Anomalous precession, spin tune and magic momentum

Statement

A particle of mass m, charge q and spin S has the magnetic moment (1 + a)(q/m)S, where a is the anomaly, and no electric dipole moment. Its classical orbit is set by the Lorentz force alone. Its velocity is βc (a vector in dot and cross products), γ = 1/√(1 − β²) and p = γmβc. Units are SI. Fields and time refer to the laboratory and S to the rest frame, with dS/dt = Ω_s × S. The direction of flight n turns with Ω_c = n × dn/dt.

For transverse fields, β·E = β·B = 0, the spin precesses relative to n with

Ω_a = Ω_s − Ω_c = −(q/m)[aB − (a − 1/(γ² − 1)) β × E/c].  (1)

For E = 0 the spin tune ν, defined by Ω_a = νΩ_c, is aγ. For a > 0 the electric term vanishes at the magic values

γ_m = √(1 + 1/a),  p_m = mc/√a.  (2)

Two-level model

A spin 1/2 circles counterclockwise about the z axis at radius R, in an axial field B₀ and an inward radial field E₀. Let ω denote the z component of each Ω. Radial force balance gives

ω_c = βc/R = (q/γm)[E₀/(βc) − B₀].  (3)

The rest-frame magnetic field is γ(B₀ − βE₀/c), along z. Time dilation divides its Larmor frequency by γ, and Thomas precession adds −(γ − 1)ω_c. With Pauli matrices σ, the Hamiltonian is H = ħω_sσ_z/2, where

ω_s = −(1 + a)(q/m)(B₀ − βE₀/c) − (γ − 1)ω_c.

The substitution ψ = exp(−iω_c t σ_z/2)χ passes to axes with x along the velocity and y toward the centre. The spinor χ has the Hamiltonian ħω_aσ_z/2, with ω_a = ω_s − ω_c. Inserting (3) and 1/β² − 1 = 1/(γ² − 1) gives

ω_a = −(q/m)[aB₀ − (a − 1/(γ² − 1))βE₀/c].  (4)

A spin initially along the velocity evolves as

χ = (exp(−iω_a t/2), exp(iω_a t/2))/√2,

so ⟨σ_x⟩ = cos ω_a t and ⟨σ_y⟩ = sin ω_a t. Dividing (4) by (3) yields

ν = aγ for E₀ = 0,
ν = [a(p/mc)² − 1]/γ for B₀ = 0.  (5)

In the all-electric ring at p_m the two levels of χ are degenerate, and the spin is frozen relative to the velocity.

General proof and comparison

For arbitrary transverse fields, the Thomas–Bargmann–Michel–Telegdi equation and the Lorentz force give

Ω_s = −(q/m)[(a + 1/γ)B − (a + 1/(γ + 1)) β × E/c],
Ω_c = −(q/m)[B/γ − (γ/(γ² − 1)) β × E/c].

Since 1/(γ + 1) − γ/(γ² − 1) = −1/(γ² − 1), subtraction proves (1). Setting E = 0 gives ν = aγ, and γ² − 1 = (p/mc)² = 1/a gives (2). In the model β × E has the single component βE₀, along z, so (4) coincides with (1).

Numbers

Take an all-electric model ring with the proton's mass and charge, an assumed anomaly a = 1.8 and an assumed radius R = 50 m. Then γ_m = 1.247 and p_m = 699.3 MeV/c. The spin is frozen at E₀ = 8.36 MV/m, with a revolution frequency of 570 kHz.

At p = 700 MeV/c, which is 0.093% above p_m, and with E₀ reset to keep R, (5) gives ν = 0.00150. Then ω_a/2π = 855 Hz, and an initially longitudinal spin points to the centre after 0.292 ms. A purely magnetic ring at this momentum has ν = 2.25.

The all-electric ring has a lower spin tune than the magnetic ring at every momentum, as the plot of the two tunes (5) against p for a = 1.8 shows. The magnetic tune aγ never falls below a, whereas the electric tune rises from −1 at low momentum and passes through zero at p_m = 699.3 MeV/c. There the spin is frozen, and its precession relative to the velocity changes sense.

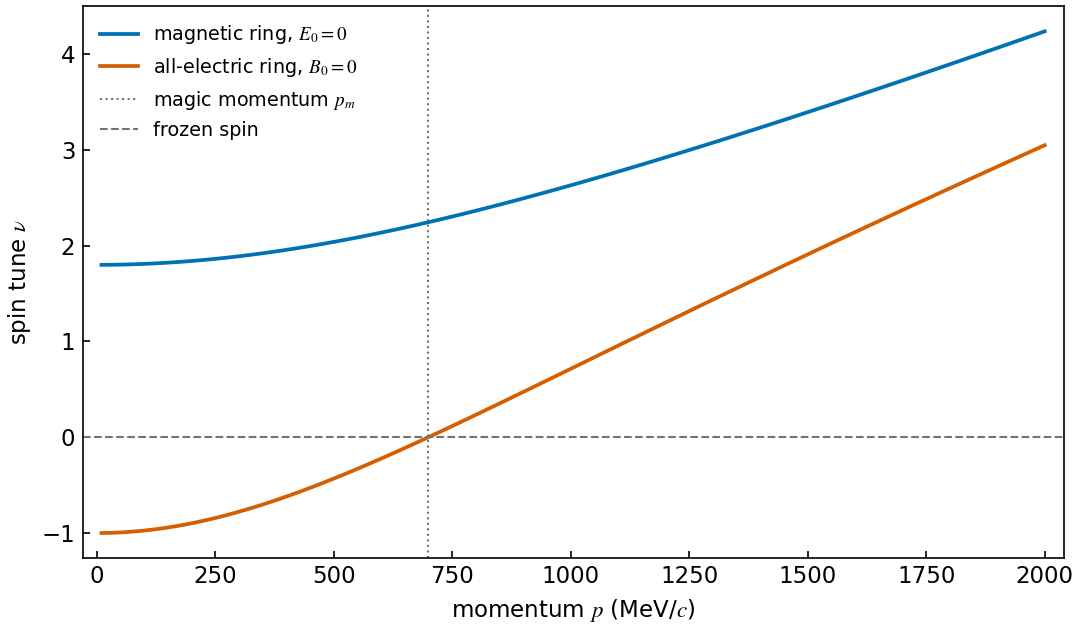

